# Thin compliant liner as a radial series spring

## Problem

A long copper via of radius $a$ is bonded to a liner of thickness $t$, and the liner is bonded to an unbounded matrix. The temperature rises uniformly by $\Delta T$ from a stress-free state. Show by two methods that, for a thin and compliant liner, the pressure between via and liner is

$$
p=\frac{(1+\nu_f)\,e}{\dfrac{(1+\nu_f)(1-2\nu_f)}{E_f}+\dfrac{1+\nu_m}{E_m}+\dfrac{t}{aM_l}},\qquad
M_l=\frac{E_l(1-\nu_l)}{(1+\nu_l)(1-2\nu_l)} .
$$

Then evaluate it for a via of diameter 5 µm with a porous low-k liner of 200 nm.

## Conventions and premises

- The indices $f$, $l$, $m$ denote via, liner and matrix. Each is homogeneous, isotropic and linearly elastic, with Young's modulus $E>0$ and Poisson's ratio $-1<\nu<1/2$. Strains are small.
- The mismatch strain is $e=(\alpha_f-\alpha_m)\Delta T$, with $\alpha$ the linear expansion coefficient.
- The radial displacement $u(r)$ is counted from the state in which the whole body has undergone the free expansion $\alpha_m\Delta T$ of the matrix. In this count the via has the free strain $e$ in all three directions and the matrix has none. The liner's free strain relative to the matrix is set to zero; the last section shows what a nonzero value does.
- The body is long and the matrix fixes its length, so the axial strain is zero in this count.
- Tensile stress is positive, and $p=-\sigma_r(a)$ is positive in compression.
- The outer liner radius is $b=a+t$, and $\eta=t/a$.
- "Thin and compliant" means the limit $\eta\to0$ with $\eta/M_l$ and $\nu_l$ held fixed. The liner modulus thus falls in proportion to $\eta$, and the liner term keeps its weight beside the other two compliances.

With the Lamé constants $\lambda$ and $\mu$, the combinations needed are

$$
2\mu=\frac{E}{1+\nu},\quad 2(\lambda+\mu)=\frac{E}{(1+\nu)(1-2\nu)},\quad 3\lambda+2\mu=\frac{E}{1-2\nu},\quad M=\lambda+2\mu .
$$

The third divided by the second is $1+\nu$. Two compliances are abbreviated as

$$
c_f=\frac{1}{2(\lambda_f+\mu_f)}=\frac{(1+\nu_f)(1-2\nu_f)}{E_f},\qquad
c_m=\frac{1}{2\mu_m}=\frac{1+\nu_m}{E_m}.
$$

## Derivation 1: equilibrium in three regions, then the limit

**Step 1: general field.** The strains are $\varepsilon_r=u'$, $\varepsilon_\theta=u/r$ and $\varepsilon_z=0$. For a free strain $e_*$ that is constant within a region, Hooke's law gives

$$
\sigma_r=Mu'+\lambda\frac ur-(3\lambda+2\mu)e_*,\qquad
\sigma_\theta=\lambda u'+M\frac ur-(3\lambda+2\mu)e_* .
$$

Radial equilibrium, $\sigma_r'+(\sigma_r-\sigma_\theta)/r=0$, becomes $u''+u'/r-u/r^2=0$. Its solution and the radial stress are

$$
u=Ar+\frac Br,\qquad \sigma_r=2(\lambda+\mu)A-\frac{2\mu B}{r^2}-(3\lambda+2\mu)e_* .
$$

**Step 2: via.** A finite displacement on the axis requires $B=0$, so $A=u(a)/a$. Setting $\sigma_r(a)=-p$ and $e_*=e$ gives

$$
\frac{u(a)}a=(1+\nu_f)e-c_f\,p .
$$

The first term is the in-plane strain of the via at $p=0$ and zero axial strain.

**Step 3: matrix.** The displacement vanishes at infinity, so $A=0$. With $q=-\sigma_r(b)$ the pressure on the matrix,

$$
\frac{u(b)}b=c_m\,q .
$$

**Step 4: liner.** Write $L=2(\lambda_l+\mu_l)$, $G=2\mu_l$, $\beta=B/a^2$ and $\rho=a^2/b^2$, where $A$ and $B$ now belong to the liner. Continuity of displacement and of radial stress at both interfaces gives

$$
A+\beta=(1+\nu_f)e-c_fp,\qquad A+\rho\beta=c_mq,
$$
$$
p=G\beta-LA,\qquad q=\rho G\beta-LA .
$$

**Step 5: elimination.** Inserting $q$ in the second equation yields

$$
A=-\beta\,\frac{\rho(1-c_mG)}{1+c_mL}.
$$

The first equation, divided by $p$, reads $(1+\nu_f)e/p=c_f+(A+\beta)/(G\beta-LA)$. With the expression for $A$ this becomes

$$
\frac{(1+\nu_f)e}{p}=c_f+\frac{(1-\rho)+c_m(L+\rho G)}{G+\rho L+c_mLG(1-\rho)} .
$$

No smallness of $t$ has been used up to this point.

**Step 6: limit.** The definitions give $L+G=2M_l$, and $\rho=(1+\eta)^{-2}$ gives $1-\rho=2\eta+O(\eta^2)$. In the stated limit $L$, $G$ and $M_l$ are all proportional to $\eta$. Therefore

$$
\text{numerator}=2\eta+2c_mM_l+O(\eta^2),\qquad \text{denominator}=2M_l+O(\eta^2).
$$

The quotient tends to $\eta/M_l+c_m$, and

$$
\frac{(1+\nu_f)e}{p}=c_f+c_m+\frac{t}{aM_l},
$$

which is the stated result.

## Derivation 2: minimum of the elastic energy

This route solves no equilibrium equation. It finds the least energy of each region for given interface displacements $u_a=u(a)$ and $u_b=u(b)$, and then minimises over these two numbers.

**Step 1: energy per length.** With $\varepsilon_z=0$, the elastic energy of a region per unit length is, up to a constant,

$$
W=\pi\int\left[M\left(ru'^2+\frac{u^2}{r}\right)+2\lambda uu'\right]dr-2\pi(3\lambda+2\mu)e_*\int (ru)'\,dr .
$$

The last term comes from the product of the free strain with $\varepsilon_r+\varepsilon_\theta=(ru)'/r$.

**Step 2: via.** Complete the square with $ru'^2+u^2/r=r(u'-u/r)^2+2uu'$. Finite energy forces $u\to0$ on the axis, so $\int_0^a2uu'\,dr=u_a^2$. Hence

$$
\frac{W_f}{\pi}=(M_f+\lambda_f)u_a^2+M_f\int_0^a r\left(u'-\frac ur\right)^2dr-2(3\lambda_f+2\mu_f)e\,a\,u_a .
$$

The integral is least, namely zero, for $u=u_ar/a$. Since $M_f+\lambda_f=2(\lambda_f+\mu_f)=1/c_f$,

$$
\frac{W_f}{\pi}=\frac{u_a^2}{c_f}-2(3\lambda_f+2\mu_f)e\,a\,u_a .
$$

**Step 3: matrix.** Use the other square, $ru'^2+u^2/r=r(u'+u/r)^2-2uu'$. Finite energy forces $u\to0$ at infinity, so $\int_b^\infty2uu'\,dr=-u_b^2$ and

$$
\frac{W_m}{\pi}=(M_m-\lambda_m)u_b^2+M_m\int_b^\infty r\left(u'+\frac ur\right)^2dr .
$$

The integral vanishes for $u=u_bb/r$. Since $M_m-\lambda_m=2\mu_m=1/c_m$, the least value is $W_m/\pi=u_b^2/c_m$.

**Step 4: liner.** Put $r=a(1+\eta\xi)$ with $0\le\xi\le1$, and define $\kappa=M_l/\eta=aM_l/t$, which stays fixed in the limit. With $\lambda_l=M_l\nu_l/(1-\nu_l)$,

$$
\frac{W_l}{\pi}=\int_0^1\left[\kappa(1+\eta\xi)u_\xi^2+\frac{\kappa\eta^2u^2}{1+\eta\xi}+\frac{2\kappa\eta\nu_l}{1-\nu_l}\,uu_\xi\right]d\xi .
$$

As $\eta\to0$ this becomes $\kappa\int_0^1u_\xi^2\,d\xi$: what remains is the energy of radial strain at zero hoop strain, and its modulus is $M_l$.

The limit may be taken before the minimisation for the following reason. The quadratic form $u_a^2/c_f+u_b^2/c_m+\kappa\int u_\xi^2d\xi$ is bounded below by a fixed positive multiple of $\int(u^2+u_\xi^2)d\xi$, because $u(\xi)^2\le2u_a^2+2\int u_\xi^2d\xi$. The dropped terms are bounded by $\eta$ times another fixed multiple of the same integral. The minimiser of the full energy therefore converges to that of the limiting energy.

For given end values the Cauchy–Schwarz inequality gives $\int_0^1u_\xi^2d\xi\ge(u_b-u_a)^2$, with equality for a linear field. The least liner energy is thus

$$
\frac{W_l}{\pi}=\kappa(u_a-u_b)^2 ,
$$

the energy of a spring between the two interfaces.

**Step 5: minimisation.** The total to be minimised is

$$
\frac{W}{\pi}=\frac{u_a^2}{c_f}-2(3\lambda_f+2\mu_f)e\,a\,u_a+\kappa(u_a-u_b)^2+\frac{u_b^2}{c_m}.
$$

Its derivatives with respect to $u_a$ and $u_b$ vanish when

$$
(3\lambda_f+2\mu_f)e\,a-\frac{u_a}{c_f}=\kappa(u_a-u_b),\qquad \kappa(u_a-u_b)=\frac{u_b}{c_m}.
$$

The uniform via strain $u_a/a$ produces the radial stress $\sigma_r=u_a/(c_fa)-(3\lambda_f+2\mu_f)e=-p$. The left side of the first condition is therefore $ap$, and the two conditions give

$$
\frac{u_a}{a}=(1+\nu_f)e-c_fp,\qquad \frac{u_b}{a}=c_mp,\qquad \frac{u_a-u_b}{a}=\frac{p}{\kappa}=\frac{t}{aM_l}\,p .
$$

Here $c_f(3\lambda_f+2\mu_f)=1+\nu_f$ was used. Subtracting the second relation from the first and equating the difference to the third gives

$$
(1+\nu_f)e=p\left(c_f+c_m+\frac{t}{aM_l}\right),
$$

in agreement with Derivation 1.

## Condition for useful relief

Let $C=c_f+c_m$, and let $p_0=(1+\nu_f)e/C$ be the pressure without a liner. Then

$$
\frac{p}{p_0}=\frac{1}{1+s},\qquad s=\frac{t}{aM_lC}.
$$

A fractional reduction $\phi=1-p/p_0$ requires

$$
\frac ta=\frac{\phi}{1-\phi}\,M_lC .
$$

The pressure is halved at $t/a=M_lC$. Useful relief thus calls for $t/a$ comparable with the liner modulus times the sum of the other compliances.

## Numerical evaluation

**Via.** The compiled cubic constants of copper at room temperature (Blaschke) are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The via is modelled as a polycrystal with random grain orientations and equal strain in all grains. The Voigt averages then apply:

$$
K_f=\frac{C_{11}+2C_{12}}3,\qquad \mu_f=\frac{C_{11}-C_{12}+3C_{44}}5,
$$
$$
E_f=\frac{9K_f\mu_f}{3K_f+\mu_f},\qquad \nu_f=\frac{3K_f-2\mu_f}{2(3K_f+\mu_f)} .
$$

They give $E_f=$ 145 GPa and $\nu_f=$ 0.323. The compiled linear expansion of copper at 293 K (Kaye and Laby Online) is 16.5 ppm/K, taken as constant over the temperature rise.

**Matrix and liner.** The model semiconductor matrix has the assumed values $E_m=$ 150 GPa, $\nu_m=$ 0.25 and $\alpha_m=$ 3 ppm/K. The model porous low-k liner is treated as homogeneous, with the assumed values $E_l=$ 5 GPa and $\nu_l=$ 0.25. The pressures below are therefore those of the model.

For a rise of 100 K from the stress-free state at 293 K:

| Quantity | Value |
|---|---|
| Mismatch strain $e$ | 0.00135 |
| Thickness ratio $t/a$ | 0.0800 |
| Liner modulus $M_l$ | 6 GPa |
| Via compliance $c_f$ | 0.00322 GPa⁻¹ |
| Matrix compliance $c_m$ | 0.00833 GPa⁻¹ |
| Liner compliance $t/(aM_l)$ | 0.0133 GPa⁻¹ |
| Pressure without liner $p_0$ | 155 MPa |
| Pressure with liner $p$ | 71.8 MPa |
| Thickness that halves the pressure, $aM_lC$ | 173 nm |

The liner is thicker than the halving thickness, so it removes more than half of the pressure.

Liner thickness $t$ is varied in the plot of the thin-liner pressure $p$ for three liner moduli $E_l$, with the via diameter fixed at 5 µm, the temperature rise at 100 K, $\nu_l$ at 0.25, and the via and matrix properties as above. All curves start from the same pressure $p_0$ and fall as the liner thickens. The stiffer the liner, the greater the thickness at which its curve crosses the line $p_0/2$.

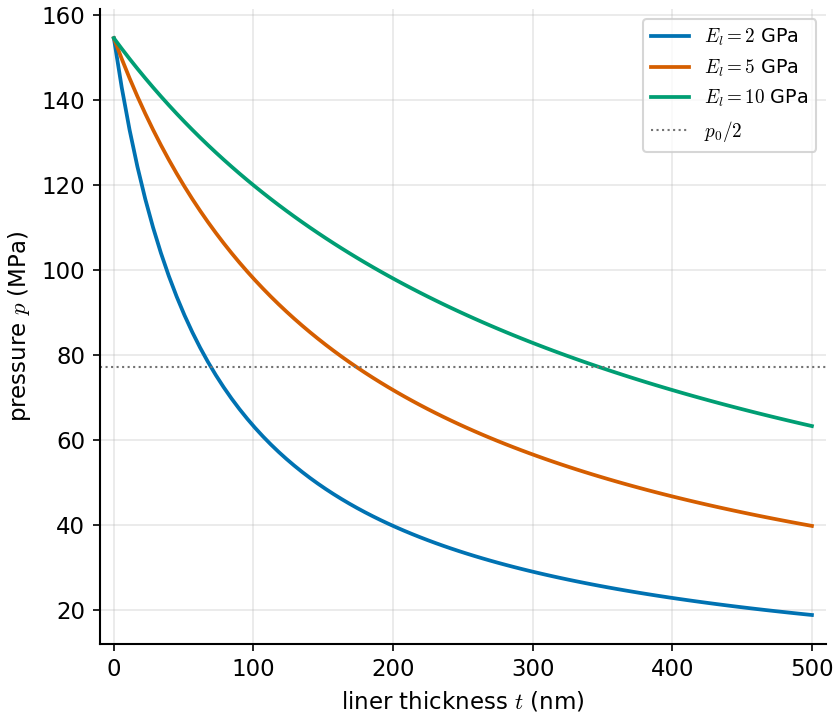

The formula of Derivation 1, Step 5, which keeps the full thickness, gives 71.3 MPa for the same inputs. The thin-liner result lies 0.67 percent above it.

## What each route assumes

**Both routes** assume isotropic linear elasticity, small strains, axial symmetry, zero axial strain relative to the freely expanded matrix, bonded interfaces and an unbounded matrix. Both use the limit $t/a\to0$ at fixed $t/(aM_l)$ and fixed $\nu_l$. Since the equations are linear, cooling reverses the signs of $e$ and $p$; the bond then carries radial tension when $\alpha_f>\alpha_m$.

**Derivation 1** assumes pointwise equilibrium and continuity of displacement and radial stress at both interfaces. It takes the limit last, so it also supplies the pressure at finite thickness.

**Derivation 2** assumes that the equilibrium state minimises the elastic energy among continuous displacement fields of finite energy. The conditions $E>0$ and $-1<\nu<1/2$ make that energy positive definite and the minimum unique. Continuity of radial stress is not imposed; it follows from the minimum. The limit is taken before the minimisation.

**Expansion of the liner.** A free strain $e_l$ of the liner relative to the matrix adds the term $-2\pi(3\lambda_l+2\mu_l)e_l(bu_b-au_a)$ to the energy of Derivation 2. At fixed $\nu_l$ its prefactor is proportional to $M_l$, hence to $\eta$. For fixed $e_l$ the term vanishes in the limit, and the result for $p$ is unchanged.